Dark gelation time of a coated hafnium-oxo film

The argument in five lines

(a) A coated film holds hafnium-oxo clusters, each with f free hydroxyl sites. The sites have the initial concentration c₀.
(b) In the dark they vanish by condensation between clusters: dc/dt = −k c².
(c) Hence c = c₀/(1 + k c₀ t).
(d) The film gels when the fraction p = 1/(f − 1) of the sites has reacted.
(e) Hence the gel time is t_g = 1/[k c₀ (f − 2)].

The notes below supply the premises and the missing steps, line by line.

Note 1, on line (a): what is counted

A cluster is one hafnium-oxo core as it was coated. An aggregate is a set of clusters joined by condensation; a lone cluster is an aggregate of size one. At t = 0 all clusters are alone, there are N₀ of them per volume, and f is an integer of at least 3. Therefore c₀ = f N₀. The concentration c counts sites, not clusters.

One condensation event is

Hf–OH + HO–Hf → Hf–O–Hf + H₂O.

It consumes two sites and makes one bond. Four premises fix the model. Bonds do not break. The film volume V stays constant during the wait. Any two free sites on different aggregates have the same chance per time to react, whatever the size of the aggregates and wherever they sit. Two sites on the same aggregate do not react. The limit of large V is taken throughout.

Note 2, on line (b): where the factor of two goes

Let k/V be the chance per time that a given pair of free sites reacts. The volume holds cV free sites, hence c²V²/2 pairs when V is large. Multiplying by k/V and dividing by V gives

events per volume and time = k c²/2.

Each event removes two sites, so dc/dt = −2 · k c²/2 = −k c². The constant k in line (b) is thus the constant of site loss.

If a rate constant k_e is instead defined by "events per volume and time = k_e c²", then k = 2k_e, and line (e) reads t_g = 1/[2 k_e c₀ (f − 2)]. The two forms give the same time. Putting k_e in the place of k would double it.

Note 3, on line (b): the forbidden pairs

The count c²V²/2 includes pairs on the same aggregate, which by premise do not react. They must be shown to drop out.

Let N_s be the number of aggregates per volume that carry s free sites. Then c = Σ s N_s. Define also

S = Σ s² N_s.

An aggregate with s free sites contains s(s − 1)/2 internal pairs. The volume therefore holds V(S − c)/2 forbidden pairs. Their share of all pairs is

(S − c)/(c² V).

As long as S is finite, this share tends to zero when V grows. Line (b) therefore holds up to the moment at which S diverges, and that moment will turn out to be the gel time. 

Note 4, on line (c): the integration

Divide line (b) by −c²: the left side becomes d(1/c)/dt and the right side k. Integration from 0 to t gives

1/c = 1/c₀ + k t,

which is line (c). With the dimensionless time τ = k c₀ t, the reacted fraction is

p = 1 − c/c₀ = τ/(1 + τ), and in reverse τ = p/(1 − p).

The concentration c falls smoothly and shows no sign of a gel point. The gel time has to come from the way in which the sites are distributed over aggregates.

Note 5, on line (d): what "gels" means

The gel time is defined here as the first time at which S diverges in the limit of large V. The ratio S/c is the mean number of free sites on an aggregate that is found by picking a free site at random. Its divergence means that a randomly picked site belongs, on average, to an aggregate without bound.

For clusters that start equal, this is the same as a diverging weight-average size. Each bond joins two separate aggregates, so an aggregate of n clusters has n − 1 bonds. It has spent 2(n − 1) of its nf sites and keeps

s = nf − 2(n − 1) = (f − 2) n + 2.

Since s grows linearly with n, the sums Σ s² N_s and Σ n² N_n diverge together. Here N_n denotes the number of aggregates of n clusters per volume.

Note 6, on line (d): a sum that obeys its own equation

The gel time follows from the kinetics without any use of line (d). Consider

D = Σ s(s − 2) N_s = S − 2c.

Because c lies between 0 and c₀, D diverges when S does.

When an aggregate with s free sites joins one with q free sites, the product has s + q − 2. The event changes the sum Σ s(s − 2), taken over the aggregates, by

(s + q − 2)(s + q − 4) − s(s − 2) − q(q − 2).

Write out the products. The squares s² and q² cancel, and what remains is

2sq − 4s − 4q + 8 = 2(s − 2)(q − 2).

The change is a product of one factor for each partner. This is the reason for choosing s(s − 2) rather than s².

Events between the classes s and q occur at the rate (k/2) · sN_s · qN_q per volume, when the sum runs over all ordered pairs (s, q). Two different classes appear twice in that sum, which restores their full rate k · sN_s · qN_q. Summed over everything, the rate is k c²/2, as in Note 2. Therefore

dD/dt = (k/2) Σ Σ sN_s qN_q · 2(s − 2)(q − 2)
      = k [Σ s(s − 2) N_s]²
      = k D².

Note 7, on line (e): the gel time from the kinetics

At t = 0 every aggregate is a cluster with f free sites, so

D₀ = f(f − 2) N₀ = c₀ (f − 2).

Divide dD/dt = k D² by D² and integrate:

1/D = 1/D₀ − k t, hence D = D₀/(1 − k D₀ t).

For f ≥ 3 the initial value D₀ is positive. D then grows and diverges when k D₀ t = 1, which gives

t_g = 1/(k D₀) = 1/[k c₀ (f − 2)].

This is line (e). The site concentration obeys an equation with a minus sign and decays; D obeys the same equation with a plus sign and diverges at a finite time.

For f = 2 one has D₀ = 0, so D stays zero and S = 2c stays finite. Such clusters form chains and do not gel in this model.

Note 8, on line (d): why the sites may be treated as independent

Line (d) rests on a count of branches, and that count needs independent sites. The independence follows from the premises.

A free site faces cV possible partners, each with the chance k/V per time. It reacts at the rate kc, whatever has happened to the other sites of its cluster. In a large volume c(t) is a fixed function of time, so the probability that a site is still free at time t is

exp(−∫₀ᵗ k c dt′) = exp[−ln(1 + k c₀ t)] = 1/(1 + k c₀ t) = 1 − p.

The sites of one cluster thus react independently, each with probability p by time t.

Now follow a bond from one cluster to its neighbour. The bond says that one site of the neighbour has reacted. It says nothing about the other f − 1 sites, which face the same rate kc as all others. Each of them has reacted with probability p.

Note 9, on line (d): the branch count

Pick a cluster at random. It has on average fp bonded neighbours. Each neighbour leads onward to (f − 1)p further clusters on average, because one of its f sites is used by the bond of arrival. The same holds at every later step. The mean size of the aggregate that contains the picked cluster is therefore

n_w = 1 + fp [1 + (f − 1)p + (f − 1)²p² + …].

A random cluster lies in an aggregate of size n with a probability proportional to n N_n. This mean is thus the weight average, n_w = Σ n² N_n / Σ n N_n.

The geometric series converges for (f − 1)p < 1, with the sum

n_w = 1 + fp/[1 − (f − 1)p] = (1 + p)/[1 − (f − 1)p].

It diverges when p reaches 1/(f − 1), which is line (d). The factor is f − 1 and not f, because no branch returns through the bond by which it came.

Note 10, from line (d) to line (e)

Insert p = 1/(f − 1) into τ = p/(1 − p):

k c₀ t_g = [1/(f − 1)] / [(f − 2)/(f − 1)] = 1/(f − 2).

The branch count and the kinetic sum give the same time. The term f − 2 arises because the fraction of sites left at the gel point is (f − 2)/(f − 1). The shortcut p ≈ k c₀ t, which ignores that the sites thin out, would give f − 1 instead.

For f = 3 the film gels when half of the sites have reacted, and for larger f it gels before half of them have reacted.

Note 11, on line (d): the wrong average

Each event lowers the number of aggregates by one. Their number per volume is therefore

N₀ − (c₀ − c)/2 = N₀ (1 − fp/2),

and the number-average size is 1/(1 − fp/2). At the gel point it equals 2(f − 1)/(f − 2), which is finite.

If one demanded that this average diverge, one would get p = 2/f. Line (c), continued formally past the gel point, would turn this into k c₀ t = 2/(f − 2), which is twice the gel time. A film judged by its number-average size would be given a waiting time during which it has already gelled.

Note 12, on line (a): clusters with unequal site numbers

Let the clusters start with different numbers of free sites, with mean f̄ and variance σ². Notes 6 and 7 remain valid, because they use the initial state through D₀ alone. Now

D₀ = N₀ (mean of s² − 2f̄) = N₀ [f̄(f̄ − 2) + σ²],

and, if D₀ is positive,

t_g = 1/{k N₀ [f̄(f̄ − 2) + σ²]}.

At the same cluster density and the same mean, a spread of site numbers shortens the gel time. In terms of c₀ = f̄ N₀, line (e) keeps its form when f is replaced by f_w = f̄ + σ²/f̄. This is the mean site number of a cluster found by picking a site.

Note 13, on line (e): a film that has already waited

Suppose that a film has waited for a time t₁ < t_g and that its free sites are then counted as c₁. It is tempting to restart the clock with c₁ in place of c₀ and the same f. This gives

1/[k c₁ (f − 2)] = t_g (1 + k c₀ t₁),

which is longer than the full gel time of the fresh film. The error lies in f: the objects that now react are aggregates, and many carry more than f free sites.

The solution in Note 7 gives the correct remainder. Since 1/D falls at the constant rate k,

1/[k D(t₁)] = t_g − t₁.

To restart the clock, one needs both c₁ and the site-weighted mean f₁ = S/c at that moment. Then D = c₁(f₁ − 2), and the remaining time is 1/[k c₁ (f₁ − 2)].

Note 14, on line (b): storage in the bottle, then delay on the wafer

Let the precursor react first in solution and then in the film. The concentrations and the rate constants of the two stages differ. Let C be the concentration of all original sites, reacted ones included. Within a stage C is constant. Coating multiplies C and every N_s by the same factor, if no bond forms during the coating step itself; this is taken as a premise here.

The ratio D/C is then unchanged by coating. Within a stage it obeys

d(D/C)/dt = k C (D/C)²,

so that C/D falls at the rate kC. It starts at 1/(f − 2) and reaches zero at the gel point. For stages i of duration t_i the condition is

Σ k_i C_i t_i = 1/(f − 2).

Each stage uses up a part of one common budget. If the bottle has used the part u = k_b C_b t_b, the film gels after

t = [1/(f − 2) − u]/(k C),

with k and C taken for the film. The same sum covers a wait at changing temperature, with k_i the rate constant of each interval. Line (e) is the case of a single stage with u = 0.

Note 15, after line (e): how far the aggregates grow before the gel point

Insert p = τ/(1 + τ) into the result of Note 9:

n_w = (1 + 2τ)/[1 − (f − 2)τ] = (1 + 2k c₀ t)/(1 − t/t_g).

The weight-average size doubles from 1 to 2 when 1 + 2τ = 2 − 2(f − 2)τ, that is, at τ = 1/[2(f − 1)]. In time this is

t₂ = 1/[2 k c₀ (f − 1)] = t_g (f − 2)/[2(f − 1)].

The ratio t₂/t_g is less than one half for every finite f. A delay limit set by a doubled weight-average size is therefore stricter than half the gel time.

Note 16, on f: capping one site

With c₀ = f N₀, line (e) becomes t_g = 1/[k N₀ f(f − 2)]. Suppose that one site of every cluster is capped by a ligand that does not react in the dark, while N₀ and k stay the same. For f ≥ 4 the gel time grows by the factor

f(f − 2)/[(f − 1)(f − 3)].

Capping acts twice: it lowers the concentration of sites and it lowers the number of branches per cluster.

Note 17: a coated film waiting before exposure

Take a model hafnium-oxo film with an assumed cluster density N₀ = 1 nm⁻³, an assumed f = 6 free hydroxyl sites per cluster and an assumed site-loss constant k = 5 × 10⁻⁷ nm³/s at the temperature of the wait. The film is taken to be free of intercluster bonds when the wait begins. The results belong to this model.

The initial site concentration is c₀ = f N₀ = 6 nm⁻³. Line (e) gives

t_g = 1/[k c₀ (f − 2)] = 8.33 × 10⁴ s, or 23.1 h.

At that moment 20 percent of the sites have reacted.

Which average aggregate size reveals the approach of the gel point? Both averages are plotted against the time in the dark, up to just before t_g, with N₀ = 1 nm⁻³, f = 6 and k = 5 × 10⁻⁷ nm³/s held fixed. The weight average rises ever more steeply as t_g nears, while the number average stays below 2.5 and gives no sign of gelation.

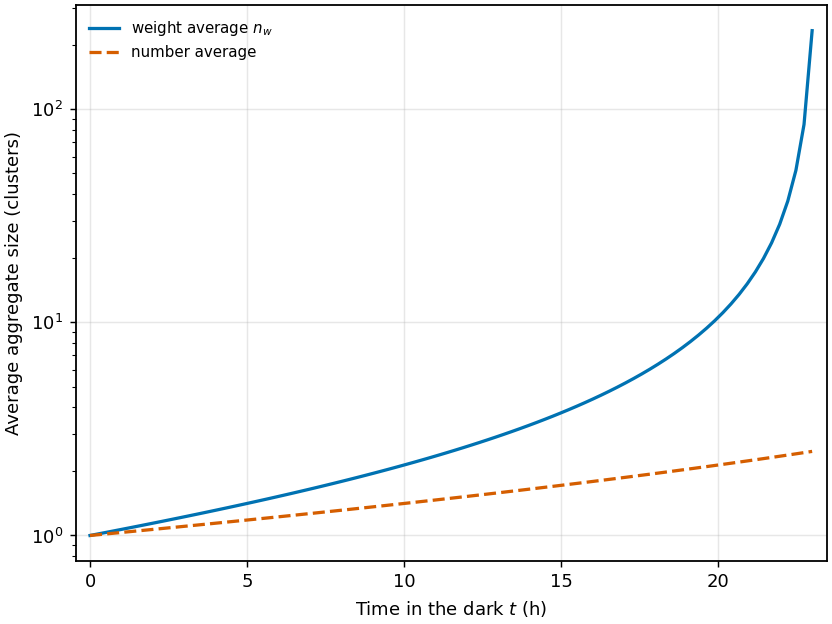

Let the exposure be delayed by 6 h. Then

τ = k c₀ t = 0.0648,
p = τ/(1 + τ) = 0.0609,
n_w = 1.52.

The free sites have fallen to 5.63 nm⁻³, and 17.1 h remain until the gel point. Restarting the clock with this concentration and the old f would promise 24.6 h, the error described in Note 13. With the site-weighted mean f₁ = 7.75 of the aged film, the restarted formula returns the correct remainder.

The weight-average size reaches 2 after 9.26 h. If one site of every cluster were capped as in Note 16, the gel time would rise by the factor 1.60 to 37.0 h.